**Surface Green's function by decimation: why η must stay positive**

**Model**
- Nearest-neighbour sp³s* Hamiltonian for Si(100), no spin-orbit term, bulk-terminated surface, k∥ = 0.
- One principal layer = two atomic planes A, B; thickness d.
- Vxx and Vxy are four times the px–px and px–py elements of a [111] bond.
- Summed over the two bonds between neighbouring planes, p₊ = (px + py)/√2 decouples from s, s*, pz and px − py. What remains is a chain with alternating couplings:

  u = (Vxx + Vxy)/2 within a layer, w = (Vxx − Vxy)/2 between layers.

- Energies are measured from the p level. With θ = kd the bands are E² = u² + w² + 2uw cos θ.
- At θ = 0 the levels are ±Vxx. Setting 2Vxx equal to the compiled direct gap, 3.35 eV (Tiago 2004), and assuming Vxy = 4.5 eV gives u = 3.09 eV, w = −1.41 eV.
- Wanted: the density of states ρ = −Im G/π on the outermost plane (A), 1 eV below the top of the lower band, so E = −2.67 eV. This lies inside the band.

**Attempt (WRONG)**

1. Take z = E, that is η = 0.
2. Eliminate every second layer, with g = (z − ε)⁻¹:

   α' = αgα, β' = βgβ
   εs' = εs + αgβ, ε' = ε + αgβ + βgα

3. After n steps εs contains 2ⁿ layers. The couplings have therefore died out, and G = (z − εs)⁻¹.
4. Stop at n = 11, that is 2048 layers: G = −0.986 eV⁻¹, a real number.
5. Wrong answer: ρ = 0, no p₊ states on the surface plane at this energy.

**Symptom**
- E lies in a band, yet ρ = 0.
- One step earlier G was −0.358 eV⁻¹: the result has not settled.
- The last coupling has magnitude 3.31 eV, larger than the initial 1.41 eV.

**Faulty line**

Line 3, made false by line 1. The recursion in line 2 is correct, and so is the count of 2ⁿ layers. The decay of the couplings does not follow from that count; it needs η > 0.

**Mended derivation**

Set z = E + iη, η > 0. In the basis (A, B), α has the single element w, from B to the next layer's A, and β = αᵀ. One step then leaves u unchanged and gives

  w' = w²u/D, e' = e + w²(z − e)/D, D = (z − e)² − u²,

where e is the common diagonal energy of a bulk layer, initially 0. In the surface layer B also has energy e, while A stays at 0. Dropping the remaining coupling gives

  G = (z − e)/[z(z − e) − u²].

Let N = 2ⁿ. A Bloch solution gains the phase Nθ per retained layer, so D = wₙ² + 2uwₙ cos Nθ. Hence

  u/wₙ₊₁ = 1 + 2 cos(Nθ) u/wₙ,

which is solved by

  u/wₙ = [(u/w) sin Nθ + sin (N−1)θ]/sin θ.

*Case η = 0.* θ is real. The bracket is Im[e^{iNθ}(u/w + e^{−iθ})], at most |E/w| in magnitude. From the bands, ħv/d = |dE/dθ| = |uw sin θ/E|. Therefore

  |wₙ| ≥ ħv/d for every n.

Here ħv/d = 1.41 eV: the couplings cannot vanish. All quantities are also real, so Im G = 0 at every step.

*Case η > 0.* Choose λ = e^{iθ} with |λ| < 1. To first order in η, |λ| = exp(−ηd/ħv). For |λ|^{2N} ≪ 1, to leading order in η,

  |wₙ| ≈ 2(ħv/d) exp(−2ⁿηd/ħv).

Requiring |wₙ| < δ·2ħv/d gives

  n > log₂[(ħv/(ηd)) ln(1/δ)].

Halving η costs one more step.

*Limit.* Adding one layer to the semi-infinite chain reproduces it:

  w²zG² − (z² − u² + w²)G + z = 0.

For η → 0⁺ inside the band the discriminant is −4u²w² sin²θ. The retarded root has Im G < 0, so

  ρ = (ħv/d)/(πw²).

Check: for |u| > |w|, as here, ρ integrated over both bands gives 1.

**Size of the error**

Assume η = 10 meV and δ = 10⁻⁶. The condition reads n > 10.93, so 11 steps suffice.

Line 3 of the attempt, the decay of the couplings, is tested by plotting |wₙ| against the step n at E = −2.67 eV, for η = 0 and η = 10 meV. Without η the coupling never falls below ħv/d, however many steps are taken. With η > 0 it collapses in the last few steps, where it follows the leading-order law.

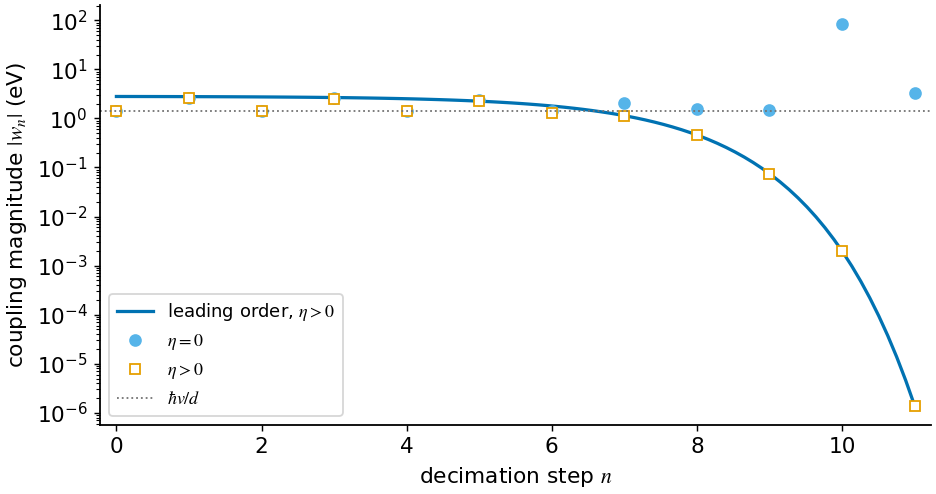

| after 11 steps | η = 0 | η = 10 meV |
|---|---|---|
| last coupling, magnitude (eV) | 3.31 | 1.40 × 10⁻⁶ |
| ρ (eV⁻¹) | 0 | 0.223 |

The limit η → 0⁺ is ρ = 0.225 eV⁻¹ per p₊ orbital in this model. The attempt misses all of it: a relative error of −100 %.

Order of limits: N → ∞ first, then η → 0⁺.